# The mandrel duty cycle in repeated spacer pitch division

A spacer cycle replaces every line of a pattern by two new lines, one on each of its sidewalls, so $n$ cycles multiply the number of lines by $2^n$. The derivation below finds the starting pattern and the film thicknesses for which all final lines and all final spaces have the same width $h$, the half-pitch. At each prompt marked **Predict**, work out your answer before reading on.

## 1. Premises and conventions

A *pattern* is an array of parallel lines, described by its cross-section along a coordinate $x$ perpendicular to them. A *line* is an interval filled with material, and a *space* is the empty interval between two neighbouring lines. A pattern is called a *grating* if all its lines have one width $w$ and all its spaces have one width $g$. The pitch $p$ and the duty cycle $D$ of a grating are

$$p=w+g,\qquad D=\frac{w}{p}. \tag{1}$$

The lines on which a cycle acts are its *mandrels*. The results hold under five premises.

- **P1, geometry.** The lines are straight and have vertical sidewalls. The pattern is periodic in $x$ and has no ends.
- **P2, conformal deposition.** A cycle begins by coating every sidewall with a film of the same thickness $t>0$. The thickness can be chosen anew for each cycle.
- **P3, etch and removal.** A directional etch clears the film from horizontal surfaces and leaves on each sidewall a rectangular strip of width $t$, the *spacer*. The mandrels are then removed, and the spacers keep their widths and positions.
- **P4, no merging.** Every space is wider than $2t$, so the two spacers that grow into it do not touch.
- **P5, repetition.** The spacers of one cycle are the mandrels of the next. Any copying into another layer preserves widths and positions, and neither adds nor removes a line.

The patterns are labelled by a *level* $k$, the number of cycles still to be carried out. Level $n$ is the first mandrel pattern and level $0$ is the final pattern, so the index falls as the process advances. The cycle that turns level $k$ into level $k-1$ uses the film thickness $t_k$. The target is a grating with $w_0=g_0=h$.

## 2. One cycle, taken forward

Start with a grating of line width $w$ and space $g$, and apply one cycle of thickness $t$.

> **Predict.** How many lines does one period contain afterwards? Are the new spaces all of one width?

Centre one mandrel at $x=0$. Its right edge lies at $w/2$, and the left edge of the next mandrel lies at $p-w/2$. By P2 and P3, the two spacers between these edges occupy the intervals

$$\left[\frac w2,\ \frac w2+t\right]\qquad\text{and}\qquad\left[p-\frac w2-t,\ p-\frac w2\right].$$

The opening left between them is $p-w-2t=g-2t$, which is positive by P4. Call it the *gap space*. Removing a mandrel opens a second kind of space, the *core space*, which has the width of that mandrel. One period therefore contains two lines of width $t$ and two spaces,

$$s_{\text{core}}=w,\qquad s_{\text{gap}}=g-2t. \tag{2}$$

The four widths add up to $2t+w+(g-2t)=p$, as they must. The same construction applies to each line and each space of a pattern that is not a grating. It gives three rules: every new line has the film thickness as its width, every old line becomes a space of the same width, and every old space narrows by $2t$.

> **Predict.** Which film thickness makes the new pattern a grating? Can a mandrel pattern with equal lines and spaces be used?

The new lines already share one width, so the new pattern is a grating if and only if the two spaces in (2) are equal. This requires

$$g=w+2t,\qquad\text{that is,}\qquad t=\frac{g-w}{2}=\frac p2-w. \tag{3}$$

Since $t>0$, the mandrel must be narrower than its space, $D<1/2$. A mandrel pattern with equal lines and spaces is thus excluded: its gap space $w-2t$ is narrower than its core space $w$ for every admissible film.

When (3) holds, the new grating, marked by primes, has

$$w'=\frac p2-w,\qquad g'=w,\qquad p'=w'+g'=\frac p2. \tag{4}$$

The pitch is halved, and the old line width has become the new space width.

## 3. One cycle, taken backward

The target fixes the last pattern, so the design has to proceed from level $0$ towards level $n$. The premises do not require the intermediate patterns to be gratings, and this point has to be settled first.

> **Predict.** Could an intermediate pattern with unequal spaces be turned into a grating by a well-chosen later film?

Let the input of a cycle be any pattern allowed by the premises, with line widths $w^{(i)}$ and space widths $g^{(i)}$, where $i$ numbers the lines. By the three rules, the output has lines of width $t$, and its spaces are alternately $w^{(i)}$ and $g^{(i)}-2t$. Suppose that this output is a grating with line width $w'$ and space $g'$. Comparing widths gives, for every $i$,

$$t=w',\qquad w^{(i)}=g',\qquad g^{(i)}=g'+2w'.$$

The right-hand sides do not depend on $i$. The input was therefore a grating too, and its dimensions and the film thickness are fixed by the output. The answer to the question is no.

Level $0$ is a grating by requirement. The argument makes level $1$ a grating, then level $2$, and by induction every level up to $n$. Their dimensions obey

$$w_k=g_{k-1},\qquad g_k=g_{k-1}+2w_{k-1},\qquad t_k=w_{k-1}, \tag{5}$$

for $k=1,\dots,n$. Because each step is determined by the one before, at most one design reaches the target in $n$ cycles.

> **Predict.** Apply (5) three times, starting from $w_0=g_0=h$. Does the mandrel width double at each step?

The pairs $(w_k,g_k)$ for $k=1,2,3$ are $(h,3h)$, $(3h,5h)$ and $(5h,11h)$. The pitches $4h$, $8h$ and $16h$ double, but the widths $h$, $3h$ and $5h$ do not.

## 4. Solving the recurrence

The two widths in (5) are coupled. To separate them, look for a combination $g+aw$, with a constant $a$, that is multiplied by a fixed factor $\mu$ at each step.

> **Predict.** One such combination is the pitch, with $a=1$ and $\mu=2$. What is the other one?

Insert (5) into the combination:

$$g_k+aw_k=(1+a)\,g_{k-1}+2w_{k-1}.$$

This equals $\mu\,(g_{k-1}+aw_{k-1})$ for arbitrary widths when the coefficients agree, $\mu=1+a$ and $\mu a=2$. Eliminating $\mu$ gives

$$a^2+a-2=(a-1)(a+2)=0.$$

The root $a=1$ has $\mu=2$, and the root $a=-2$ has $\mu=-1$. The recurrence thus splits into two independent statements:

$$g_k+w_k=2\,(g_{k-1}+w_{k-1}),\qquad g_k-2w_k=-(g_{k-1}-2w_{k-1}). \tag{6}$$

The first combination doubles at each step. The second keeps its magnitude and changes its sign. At level $0$ they have the values $2h$ and $-h$, so after $n$ steps

$$g_n+w_n=2^{n+1}h,\qquad g_n-2w_n=-(-1)^n h. \tag{7}$$

> **Predict.** Eliminate $g_n$ from (7). What is the width of the first mandrel?

Subtracting the second equation from the first gives $3w_n=2^{n+1}h+(-1)^n h$. The first mandrel pattern must therefore have

$$\boxed{\,p_n=2^{n+1}h,\qquad w_n=\frac{2^{n+1}+(-1)^n}{3}\,h\,} \tag{8}$$

Its space is $g_n=p_n-w_n$. Equation (8) holds at every level with $k$ in place of $n$, so the film thicknesses follow from $t_k=w_{k-1}$:

$$g_n=\frac{2^{n+2}-(-1)^n}{3}\,h,\qquad t_k=\frac{2^{k}-(-1)^k}{3}\,h. \tag{9}$$

For $n=1,2,3$, equation (8) returns the widths $h$, $3h$ and $5h$ found step by step. The thicknesses are used in the order $t_n,\dots,t_1$. Since $t_1=t_2=h$ and $t_3=3h$, a two-cycle process uses two films of thickness $h$, and a three-cycle process uses $3h$, $h$ and $h$ in that order.

## 5. Checking that the design works

So far (8) and (9) are necessary conditions. To show that they are sufficient, run the process forward with these values.

> **Predict.** Do the spacers stay apart in every cycle, and where do the centres of the final lines lie?

By (5), the gap space left by the cycle at level $k$ is $g_k-2t_k=g_{k-1}$. The recurrence starts from positive widths and adds positive terms, so $w_k\ge h$ and $g_k\ge h$ at every level. The gap space is positive, and P4 is satisfied throughout.

A line of width $w_k$ produces two spacers whose centres are displaced from its own centre by $\pm(w_k+t_k)/2$. By (5) and (8),

$$w_k+t_k=g_{k-1}+w_{k-1}=p_{k-1}=2^k h,$$

so the displacements are $\pm2^{k-1}h$. A final line descends from a first mandrel at $x=0$ through $n$ choices of side. Write $b_k=0$ for the left side and $b_k=1$ for the right side in the cycle at level $k$. The centre of the final line is then

$$x=h\sum_{k=1}^{n}(2b_k-1)\,2^{k-1}=\bigl[\,2m-(2^n-1)\bigr]h,\qquad m=\sum_{k=1}^{n}b_k2^{k-1}. \tag{10}$$

The $b_k$ are the binary digits of $m$, so $m$ takes each integer value from $0$ to $2^n-1$ once. The centres are therefore $2h$ apart and run from $-(2^n-1)h$ to $(2^n-1)h$. The leftmost descendant of the next mandrel lies at $p_n-(2^n-1)h=(2^n+1)h$, which is again $2h$ further on. Every final line has the width $t_1=h$, so every final space is $2h-h=h$. The design reaches the target, and by Section 3 it is the one design that does.

## 6. The duty-cycle sequence

> **Predict.** Divide the width in (8) by the pitch. What happens to the ratio as the number of cycles grows?

The division gives

$$\boxed{\,D_n=\frac{w_n}{p_n}=\frac13+\frac{(-1)^n}{3\cdot2^{n+1}}=\frac13+\frac16\left(-\frac12\right)^{n}\,} \tag{11}$$

For one, two and three cycles the first mandrel has the duty cycles

$$D_1=\frac14,\qquad D_2=\frac38,\qquad D_3=\frac5{16}.$$

The last term of (11) tends to zero, so $D_n\to1/3$. The sequence lies below the limit for odd $n$ and above it for even $n$, and its distance from the limit halves with each added cycle. It follows that $1/4\le D_n\le3/8$ for all $n\ge1$.

| Cycles $n$ | Pitch $p_n/h$ | Width $w_n/h$ | Space $g_n/h$ | First film $t_n/h$ | Duty cycle $D_n$ |
|---|---|---|---|---|---|
| 1 | 4 | 1 | 3 | 1 | 0.2500 |
| 2 | 8 | 3 | 5 | 1 | 0.3750 |
| 3 | 16 | 5 | 11 | 3 | 0.3125 |
| 4 | 32 | 11 | 21 | 5 | 0.3438 |
| 5 | 64 | 21 | 43 | 11 | 0.3281 |

A single process passes through the table from its starting row upward. With three cycles, for example, the successive patterns have the duty cycles $5/16$, $3/8$, $1/4$ and finally $1/2$.

Equation (11) splits the duty cycle into the limit $1/3$ and an alternating term. The plot shows $D_n$ as points for up to five cycles, with the target $D_0=1/2$ at $n=0$, together with the two envelopes $1/3\pm2^{-n}/6$. The points lie on the upper curve for even $n$ and on the lower one for odd $n$, and each added cycle halves their distance from the limit.

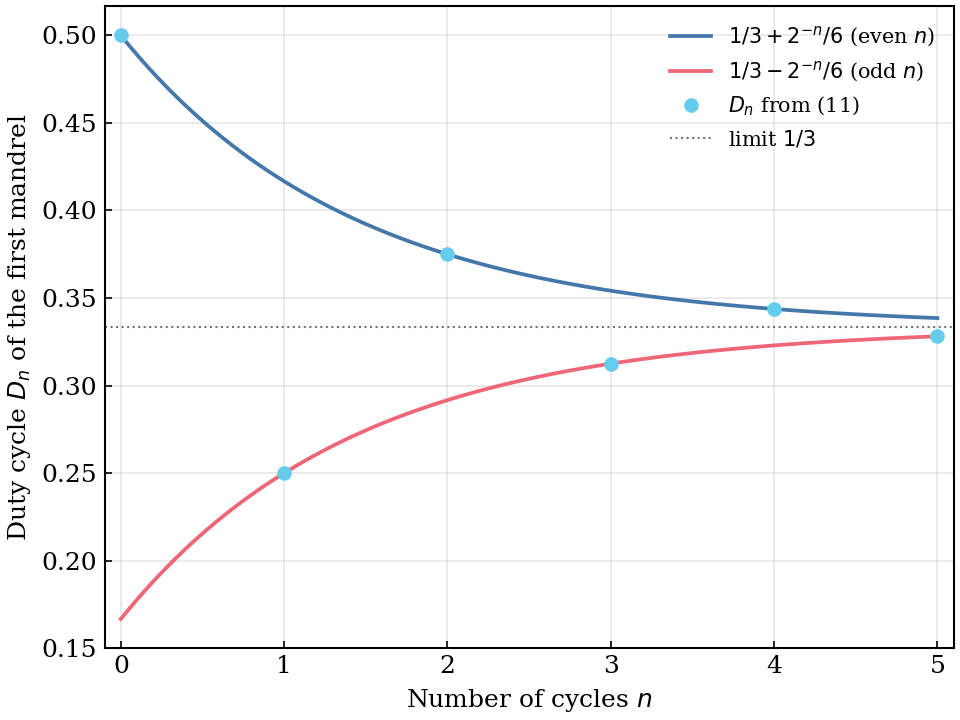

> **Predict.** Does the limit $1/3$ depend on the choice of equal lines and spaces as the target?

Use $w_k=g_{k-1}=p_{k-1}-w_{k-1}$ and $p_k=2p_{k-1}$, which hold for any target grating. Their ratio is a recurrence for the duty cycle alone:

$$D_k=\frac{1-D_{k-1}}{2}. \tag{12}$$

Its fixed point satisfies $2D=1-D$, so $D=1/3$. Subtracting $1/3$ from both sides of (12) and iterating gives

$$D_k-\frac13=-\frac12\left(D_{k-1}-\frac13\right),\qquad D_n=\frac13+\left(D_0-\frac13\right)\left(-\frac12\right)^n. \tag{13}$$

The limit is $1/3$ for every target duty cycle $D_0$ between $0$ and $1$, and the choice $D_0=1/2$ reproduces (11). The minus sign in (13) comes from the exchange of line and space, and the factor $1/2$ comes from the doubling of the pitch.

At the fixed point the space is twice the line, $g=2w$. Equation (3) then calls for $t=w/2$, and (4) gives lines of width $w/2$ and spaces of width $w$. The cycle turns this grating into a copy of itself at half the scale.

## 7. A first mandrel of the wrong width

Keep the pitch $p_n$ and all film thicknesses at their design values, but give the first mandrel the width $w_n+\varepsilon$, with $|\varepsilon|<h$. Its space becomes $g_n-\varepsilon$.

> **Predict.** Is the error $\varepsilon$ halved by each cycle, as the pitch is?

By (2), the first cycle produces lines of the design width $t_n$, a core space $g_{n-1}+\varepsilon$ and a gap space $g_{n-1}-\varepsilon$. Each later cycle narrows these two spaces by twice its film thickness, whatever their widths are, so their errors pass on unchanged. Every other space originates from a spacer, whose width is a film thickness and does not contain $\varepsilon$. No space at any level falls below $h-|\varepsilon|$, so P4 still holds. All final lines have the width $h$, and the $2^n$ spaces in one period of the first mandrel pattern are

$$h+\varepsilon\ \ (\text{once}),\qquad h-\varepsilon\ \ (\text{once}),\qquad h\ \ (2^n-2\ \text{times}). \tag{14}$$

The error reaches the final pattern at its full size. The resulting variation of the distance between neighbouring lines is called *pitch walk*.

Alternatively, each film can be readjusted according to (3) so that every level remains a grating. The relation $w'=p/2-w$ in (4) then reverses the sign of the width error at each cycle. The final pitch is $2h$, but the lines have the width $h+(-1)^n\varepsilon$ and the spaces $h-(-1)^n\varepsilon$.

> **Predict.** For large $n$, may the limit $1/3$ be used in place of $D_n$ to set the mandrel width?

By (8), a mandrel of width $p_n/3$ has the error

$$\varepsilon=\frac{p_n}{3}-w_n=-(-1)^n\,\frac h3. \tag{15}$$

Its magnitude is $h/3$ for every $n$, because the pitch doubles each time the deviation of the duty cycle halves. With the design films, (14) then gives one space of $2h/3$ and one of $4h/3$ in each period. The alternating term in (8) must be kept however many cycles are used.

## 8. Numerical illustration: quadruple patterning of metal lines

Take a target half-pitch of $h=$ 10 nm. In this model the final spaces are copied as trenches into an insulator and filled with metal. Each metal line then has the width of a final space, and each final spacer defines the insulator between two metal lines.

Let the first mandrel be printed by a single exposure that gives one line per period of the image intensity. The model exposure has an assumed wavelength $\lambda=$ 193 nm and an assumed numerical aperture $\mathrm{NA}=$ 1.35. The lens passes waves whose transverse wavenumber is at most $2\pi\,\mathrm{NA}/\lambda$ in magnitude, so two transmitted waves differ by at most $4\pi\,\mathrm{NA}/\lambda$. An intensity variation of period $p$ needs two waves that differ by $2\pi/p$. A printable pitch must therefore satisfy

$$p\ge\frac{\lambda}{2\,\mathrm{NA}}. \tag{16}$$

> **Predict.** What is the smallest number of cycles compatible with (16), and which mandrel and films does it require?

The bound for the model exposure is 71.5 nm. One cycle would need a mandrel pitch of $4h=$ 40 nm, which is below the bound. Two cycles need $8h=$ 80 nm, which satisfies it. The smallest number is $n=2$, the case called self-aligned quadruple patterning.

By (8) and (9), the first mandrel has the width $3h=$ 30 nm and the space $5h=$ 50 nm, with the duty cycle $3/8$. The first film is $t_2=$ 10 nm thick and the second is $t_1=$ 10 nm thick. The construction of Section 2 places the edges as follows.

- **Level 2.** One mandrel is centred at $x=0$ and ends at 15 nm. The next begins at 65 nm.
- **Level 1.** The first spacers run from 15 to 25 nm and from 55 to 65 nm. They form a grating with lines of 10 nm, spaces of 30 nm and the duty cycle $1/4$.
- **Level 0.** The second spacers run from 5 to 15 nm, from 25 to 35 nm, from 45 to 55 nm and from 65 to 75 nm.

> **Predict.** Which of the four metal lines in one period depend on the width of the first mandrel?

For a first mandrel of width $w$ and pitch $p$, applying the three rules twice gives the final spaces in the order $s_A,s_B,s_C,s_B$, with

$$s_A=w-2t_1,\qquad s_B=t_2,\qquad s_C=p-w-2t_2-2t_1. \tag{17}$$

The space $s_A$ lies at the centre of a first mandrel, each $s_B$ lies where a first spacer stood, and $s_C$ lies midway between two first mandrels. The metal lines in $s_A$ and $s_C$ depend on $w$, with opposite signs.

A mandrel set to the limiting duty cycle $1/3$ would be 26.7 nm wide, which is 3.33 nm too narrow. By (17), the metal widths would repeat as 6.67, 10, 13.3 and 10 nm, the widest being twice the narrowest. With the duty cycle $3/8$, a mandrel of 30 nm on a pitch of 80 nm, all four metal lines are 10 nm wide and are separated by 10 nm of insulator.